\section{Phase-controlled lattice switching in four-beam interference}

Two pairs of coherent beams, one tilted along $x$ and one along $y$, form a square lattice of bright spots. The relative phase $\phi$ of the pairs selects the lattice. At $\phi=0$ its period is $\lambda/(\sqrt2\sin\theta)$ and its axes lie along the diagonals of $x$ and $y$. At $\phi=\pi/2$ its period is $\lambda/(2\sin\theta)$ and its axes lie along $x$ and $y$. This page derives both lattices, the passage between them, and the grating displacement on a four-grating mask that sets $\phi$.

\section{Premises and conventions}

\begin{itemize}
\item The light is monochromatic with vacuum wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$. The four beams are mutually coherent. The time factor is $e^{-i\omega t}$, so $e^{iqx}$ with $q>0$ belongs to a beam that travels towards $+x$.
\item In the region of overlap each beam is a plane wave in vacuum. All four have the same amplitude and the same angle $\theta$ to the $z$ axis, with $0<\theta<\pi/2$.
\item The field is a scalar: the four amplitudes add as complex numbers. The section on polarisation replaces this premise by a vector model.
\item Intensity means $I=|E|^2$, and each beam has unit amplitude. Hence $I=1$ is the intensity of one beam alone.
\end{itemize}

The transverse wavenumber of every beam is
\begin{equation}
q=k\sin\theta=\frac{2\pi\sin\theta}{\lambda}.
\label{q}
\end{equation}
The beams of the $x$ pair have transverse wavevectors $(\pm q,0)$, those of the $y$ pair $(0,\pm q)$. All four share the longitudinal wavenumber $k\cos\theta$.

\section{The intensity}

Give the $y$ pair the phase $\phi$ relative to the $x$ pair. The sum of the four waves is
\begin{equation}
E=e^{ikz\cos\theta}\left[e^{iqx}+e^{-iqx}+e^{i\phi}\left(e^{iqy}+e^{-iqy}\right)\right].
\end{equation}
Each pair adds up to a cosine:
\begin{equation}
E=2e^{ikz\cos\theta}\left[\cos qx+e^{i\phi}\cos qy\right].
\end{equation}
The common factor has modulus one, so the intensity does not depend on $z$. For real $u$ and $v$,
\begin{equation}
|u+e^{i\phi}v|^2=u^2+v^2+uv\left(e^{i\phi}+e^{-i\phi}\right)=u^2+v^2+2uv\cos\phi .
\end{equation}
With $u=\cos qx$ and $v=\cos qy$ this gives
\begin{equation}
I=4\left[\cos^2qx+\cos^2qy+2\cos\phi\,\cos qx\cos qy\right].
\label{I}
\end{equation}

\subsection{Four separate beam phases}

Let the beams $(+q,0)$ and $(-q,0)$ carry phases $\alpha_1,\alpha_2$, and the beams $(0,+q)$ and $(0,-q)$ carry $\beta_1,\beta_2$. Taking the mean phase out of the $x$ pair leaves
\begin{equation}
e^{i(qx+\alpha_1)}+e^{i(-qx+\alpha_2)}
=2e^{i(\alpha_1+\alpha_2)/2}\cos\left(qx+\frac{\alpha_1-\alpha_2}{2}\right).
\end{equation}
The $y$ pair obeys the same identity with $\beta_1,\beta_2$. The differences within the pairs move the origin of $x$ and $y$, which translates the whole pattern. The shape depends on the difference of the mean phases:
\begin{equation}
\phi=\frac{\beta_1+\beta_2}{2}-\frac{\alpha_1+\alpha_2}{2}.
\label{phi}
\end{equation}
Four phases thus act as one common phase, two translations and one shape parameter $\phi$.

\section{The two lattices}

\subsection{Fourier components}

Insert $\cos^2a=(1+\cos2a)/2$ and $2\cos a\cos b=\cos(a+b)+\cos(a-b)$ into (\ref{I}):
\begin{equation}
I=4+2\cos2qx+2\cos2qy+4\cos\phi\left[\cos q(x+y)+\cos q(x-y)\right].
\label{F}
\end{equation}
The first three terms are free of $\phi$. In particular, the mean intensity is 4 at every phase: switching redistributes light within the plane and leaves its mean unchanged. The terms along the diagonals come from interference between the pairs, and they carry the factor $\cos\phi$.

A translation $(X,Y)$ leaves $I$ unchanged if and only if it changes the argument of every component present by a multiple of $2\pi$. There are two cases.

\textbf{Case $\cos\phi\neq0$.} The diagonal components require
\begin{equation}
q(X+Y)=2\pi m_1,\qquad q(X-Y)=2\pi m_2
\end{equation}
with integers $m_1,m_2$. Adding and subtracting gives
\begin{equation}
(X,Y)=\frac{\pi}{q}\,(m_1+m_2,\;m_1-m_2).
\end{equation}
Then $2qX$ and $2qY$ are multiples of $2\pi$ as well, so the remaining components add no condition. The choices $(m_1,m_2)=(1,0)$ and $(0,1)$ give the primitive vectors $(\pi/q)(1,1)$ and $(\pi/q)(1,-1)$. They are perpendicular and equally long, and they lie at an angle $\pi/4$ to the $x$ axis. Their length is
\begin{equation}
P_0=\frac{\sqrt2\,\pi}{q}=\frac{\lambda}{\sqrt2\,\sin\theta}.
\label{P0}
\end{equation}

\textbf{Case $\cos\phi=0$.} The diagonal components are absent. The conditions that remain are $2qX=2\pi n_1$ and $2qY=2\pi n_2$ with integers $n_1,n_2$. The primitive vectors are $(\pi/q)(1,0)$ and $(\pi/q)(0,1)$, of length
\begin{equation}
P_{\pi/2}=\frac{\pi}{q}=\frac{\lambda}{2\sin\theta}.
\label{P90}
\end{equation}

The period falls by the factor $\sqrt2$, the axes turn by $\pi/4$, and the area of the primitive cell halves. As a statement about strict periodicity, the change happens at $\cos\phi=0$ itself: for any other phase the period is $P_0$. The peak heights change gradually.

\subsection{The pattern at the two phases}

At $\phi=0$ the bracket in (\ref{I}) is a square, and the sum of cosines becomes a product:
\begin{equation}
I=4(\cos qx+\cos qy)^2
=16\cos^2\frac{q(x+y)}{2}\,\cos^2\frac{q(x-y)}{2}.
\label{prod}
\end{equation}
Dark lines along both diagonals enclose each bright spot. At $\phi=\pi/2$ the intensities of the pairs add without a cross term:
\begin{equation}
I=4\left(\cos^2qx+\cos^2qy\right).
\end{equation}

\section{How one lattice passes into the other}

\subsection{Two sets of sites}

Consider the points $(x,y)=(\pi/q)(m,n)$ with integers $m,n$. There $\cos qx=(-1)^m$ and $\cos qy=(-1)^n$. Call a point an A site if $m+n$ is even and a B site if $m+n$ is odd. The product of the cosines is $+1$ on A and $-1$ on B, so (\ref{I}) gives
\begin{equation}
I_A=8(1+\cos\phi)=16\cos^2\frac{\phi}{2},\qquad
I_B=8(1-\cos\phi)=16\sin^2\frac{\phi}{2}.
\label{AB}
\end{equation}
The A sites alone form the diagonal lattice of period $P_0$. The B sites sit at the centres of its cells. Together A and B form the lattice of period $P_{\pi/2}$.

\begin{center}
\begin{tabular}{llll}
$\phi$ & $I_A$ & $I_B$ & bright sites \\
\hline
$0$ & 16 & 0 & A \\
$\pi/3$ & 12 & 4 & A strong, B weak \\
$\pi/2$ & 8 & 8 & A and B equal \\
$\pi$ & 0 & 16 & B
\end{tabular}
\end{center}

The pattern at $\phi=\pi$ is the pattern at $\phi=0$ moved by $\pi/q$ along $x$, because that move reverses the sign of $\cos qx$.

\subsection{Stationary points}

Write $u=\cos qx$, $v=\cos qy$ and $g=\cos\phi$. The derivatives of (\ref{I}) are
\begin{equation}
\frac{\partial I}{\partial x}=-8q\sin qx\,(u+gv),\qquad
\frac{\partial I}{\partial y}=-8q\sin qy\,(v+gu).
\end{equation}
Both vanish in the following cases.

\begin{itemize}
\item $\sin qx=\sin qy=0$. These are the A and B sites.
\item $\sin qx=0$ and $v=-gu$. Then $u^2=1$ and $I=4(1+g^2-2g^2)=4\sin^2\phi$. Exchanging $x$ and $y$ gives the same value.
\item $u+gv=0$ and $v+gu=0$. Then $I=4[u(u+gv)+v(v+gu)]=0$.
\end{itemize}

Hence a stationary point with $I>4$ is an A or a B site, since $4\sin^2\phi\le4$.

\subsection{Which spots a threshold resist prints}

Take a model resist that prints wherever $I>T$, with $4<T<8$. The claim is that each printed region is a separate spot around one site.

First let $|g|<1$. On the curves $u=-gv$ the intensity is
\begin{equation}
I=4\left(g^2v^2+v^2-2g^2v^2\right)=4v^2\sin^2\phi\le4 .
\label{curve}
\end{equation}
For each $y$ the equation $\cos qx=-g\cos qy$ has one solution between neighbouring multiples of $\pi/q$, because the cosine is monotonic there and $|g\cos qy|<1$. Each solution traces a continuous curve that separates the column of sites at $x=m\pi/q$ from the column at $x=(m+1)\pi/q$. By the same argument the curves $v=-gu$ separate neighbouring rows, again with $I\le4$. A path between two different sites therefore crosses a curve on which nothing prints. The curves also confine every printed region to a bounded cell.

For $|g|=1$ the curves are straight dark lines along the diagonals. They enclose each bright site in a square cell, and the other sites lie on the lines, where $I=0$.

In both situations a printed region is bounded and contains a maximum of $I$ with $I>T>4$. By the list of stationary points this maximum is an A or a B site, and the cell holds one such bright site. This proves the claim.

It remains to ask which sites exceed $T$. For $0\le\phi\le\pi$, equation (\ref{AB}) gives
\begin{equation}
\mathrm{B\ prints\ if\ }\phi>\phi_s,\qquad
\mathrm{A\ prints\ if\ }\phi<\pi-\phi_s,\qquad
\phi_s=2\arcsin\frac{\sqrt T}{4}.
\label{phis}
\end{equation}
Since $T<8$, the switching phase $\phi_s$ is below $\pi/2$, and the two conditions overlap. The printed lattice has three regimes: A alone up to $\phi_s$, A and B together between $\phi_s$ and $\pi-\phi_s$, and B alone from $\pi-\phi_s$ on. A threshold thus turns the single phase $\pi/2$ of the strict periodicity into a finite window, within which the site positions are those of the dense lattice. The A and B spots have equal peak intensity at the centre of the window.

\section{Setting the phase on a four-grating mask}

\subsection{Angle and periods}

The mask has four grating windows around the $z$ axis: left and right for the $x$ pair, lower and upper for the $y$ pair. They have the same period $p>\lambda$ and are copies of one another under rotation about the axis by multiples of $\pi/2$. A plane wave strikes the mask at normal incidence. Each window sends one first diffraction order towards the axis, and the other orders are taken to miss the region of overlap. Diffraction at the window edges is left out, in keeping with the plane-wave premise.

The first order has transverse wavenumber $q=2\pi/p$. With (\ref{q}) this means
\begin{equation}
\sin\theta=\frac{\lambda}{p},\qquad
P_0=\frac{p}{\sqrt2},\qquad
P_{\pi/2}=\frac{p}{2}.
\label{mask}
\end{equation}
The wavelength cancels from both lattice periods and remains in the angle.

\subsection{Phase from displaced lines}

Let $G=2\pi/p$, and write the transmission of the lower grating as a Fourier series,
\begin{equation}
t(y)=\sum_m c_m e^{imGy}.
\end{equation}
The order that travels towards the axis is $m=+1$, with amplitude $c_1$. The upper grating is the lower one rotated by $\pi$, so its transmission is $t(-y)$. The wave it sends towards the axis, $e^{-iGy}$, also has amplitude $c_1$. The rotation by $\pi/2$ carries this over to the $x$ pair. The four amplitudes are equal, and the undisplaced mask gives $\phi=0$.

Now move the lines of the lower grating outward, towards $-y$, by $s_1$, with the window itself fixed. Its transmission becomes $t(y+s_1)$, and its first order gains the factor $e^{iGs_1}$. Move the lines of the upper grating outward, towards $+y$, by $s_2$. Its transmission becomes $t(-(y-s_2))$, and the wave $e^{-iGy}$ gains the factor $e^{iGs_2}$. Outward displacement raises both phases. With $\beta_1=Gs_1$ and $\beta_2=Gs_2$ beyond the common phase, equation (\ref{phi}) gives
\begin{equation}
\phi=\frac{\pi(s_1+s_2)}{p}.
\label{s12}
\end{equation}
The argument of the $y$ cosine becomes $qy+G(s_1-s_2)/2$. As $q=G$, the pattern moves along $y$ by $(s_2-s_1)/2$. For equal displacements $s_1=s_2=s$ it stays in place, and
\begin{equation}
\phi=\frac{2\pi s}{p}.
\label{s}
\end{equation}
Displacing the lines of both gratings of one pair outward by $s=p/4$, with the other pair left as it is, gives the dense lattice.

\section{Polarisation}

The scalar premise cannot hold strictly for four such beams. A common polarisation vector would have to be perpendicular to all four wavevectors, and these span three dimensions. Two vector models show what changes. In both, $I$ is the sum of the squared moduli of the field components.

\textbf{Linear polarisation along $x$.} The $y$ pair keeps the unit vector $(1,0,0)$. In the $x$ pair the field lies in the plane of incidence, with unit vectors $(\cos\theta,0,\mp\sin\theta)$ for the wavevectors $(\pm q,0,k\cos\theta)$. The four amplitudes are again taken as equal. Apart from the common factor in $z$,
\begin{equation}
E_x=2\cos\theta\cos qx+2e^{i\phi}\cos qy,\qquad
E_z=-2i\sin\theta\sin qx .
\end{equation}
The identities $4\cos^2\theta\cos^2qx+4\sin^2\theta\sin^2qx=2+2\cos2\theta\cos2qx$ and $4\cos^2qy=2+2\cos2qy$ lead to
\begin{equation}
I=4+2\cos2\theta\cos2qx+2\cos2qy+8\cos\theta\cos\phi\cos qx\cos qy .
\label{vec}
\end{equation}
Compared with (\ref{F}), the modulation along $x$ is scaled by $\cos2\theta$ and the cross term by $\cos\theta$. For $\cos2\theta\neq0$ the same Fourier components are present as before, so the periods (\ref{P0}) and (\ref{P90}) and the condition $\cos\phi=0$ carry over. On the sites, (\ref{vec}) gives
\begin{equation}
I_{A,B}=4\left(1+\cos^2\theta\pm2\cos\theta\cos\phi\right),
\label{vecAB}
\end{equation}
with the upper sign for A.

\textbf{Each beam polarised perpendicular to its plane of incidence.} The $x$ pair then has its field along $y$, and the $y$ pair has its field along $x$. The pairs occupy different components, and
\begin{equation}
I=4\left(\cos^2qx+\cos^2qy\right)
\end{equation}
for every $\phi$. The dense lattice remains, and the phase has no effect. Switching requires the two pairs to share a field component.

\section{Numerical illustration: an EUV mask}

The wavelength is 13.5 nm and the grating period is 80 nm. From (\ref{mask}), $\sin\theta=0.169$ and $\theta$ is 9.72 degrees. The window centres lie 0.2 mm from the axis, so the beams from the centres meet the axis at a distance $D/\tan\theta$ of 1.17 mm behind the mask.

\textbf{Lattices.} With undisplaced lines, $\phi=0$ and the period is 56.6 nm along the diagonals. With the lines of both $y$ gratings moved outward by $p/4$, which is 20 nm, $\phi=\pi/2$ and the period is 40 nm along $x$ and $y$.

\textbf{Switching point.} For the model resist an assumed threshold $T=5$ is used, in units of the intensity of one beam. It lies between 4 and 8, as the derivation requires. Equation (\ref{phis}) gives a switching phase of 68.0 degrees. By (\ref{s}) this corresponds to an outward displacement of 15.1 nm on both gratings. From there to the setting $p/4$ the margin is 4.89 nm.

The site intensities $I_A$ and $I_B$ from (\ref{AB}) are plotted against the phase $\phi$, with the threshold held at $T=5$. Between 68.0 and 112 degrees both curves lie above the threshold, so A and B print together. The curves cross at the centre of this window, where the two sets of spots are equally bright.

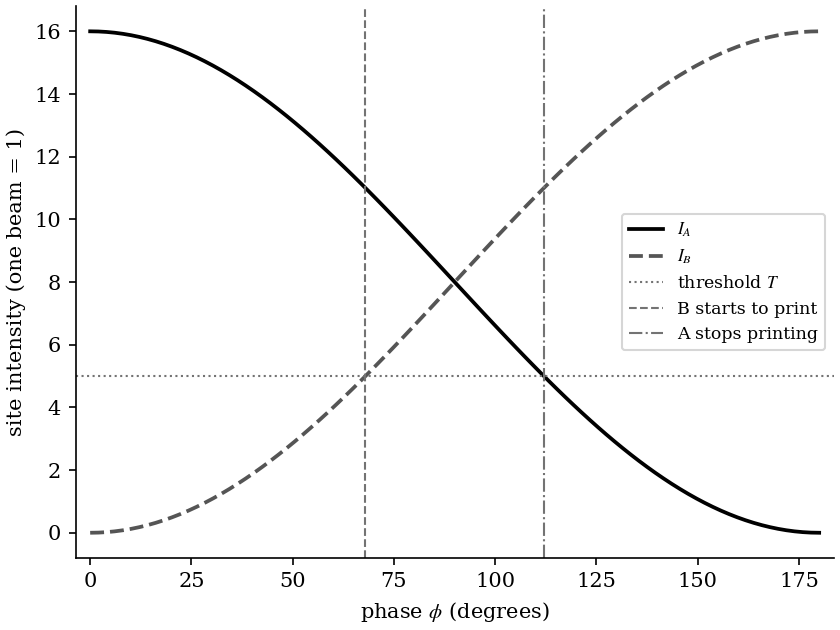

\textbf{Placement error.} Suppose both displacements fall short of $p/4$ by an assumed 2 nm. The phase is then 81 degrees, and (\ref{AB}) gives $I_A=9.25$ and $I_B=6.75$. Both exceed the threshold, so the dense lattice prints, with peaks in the ratio $I_A/I_B=1.37$. The strict period is back at $P_0$, which shows up as this alternation between neighbouring spots.

\textbf{Polarisation along $x$.} At this angle the factors in (\ref{vec}) are $\cos2\theta=0.943$ and $\cos\theta=0.986$. With the same placement error, (\ref{vecAB}) gives $I_A=9.12$ and $I_B=6.65$. Both site intensities again exceed the threshold.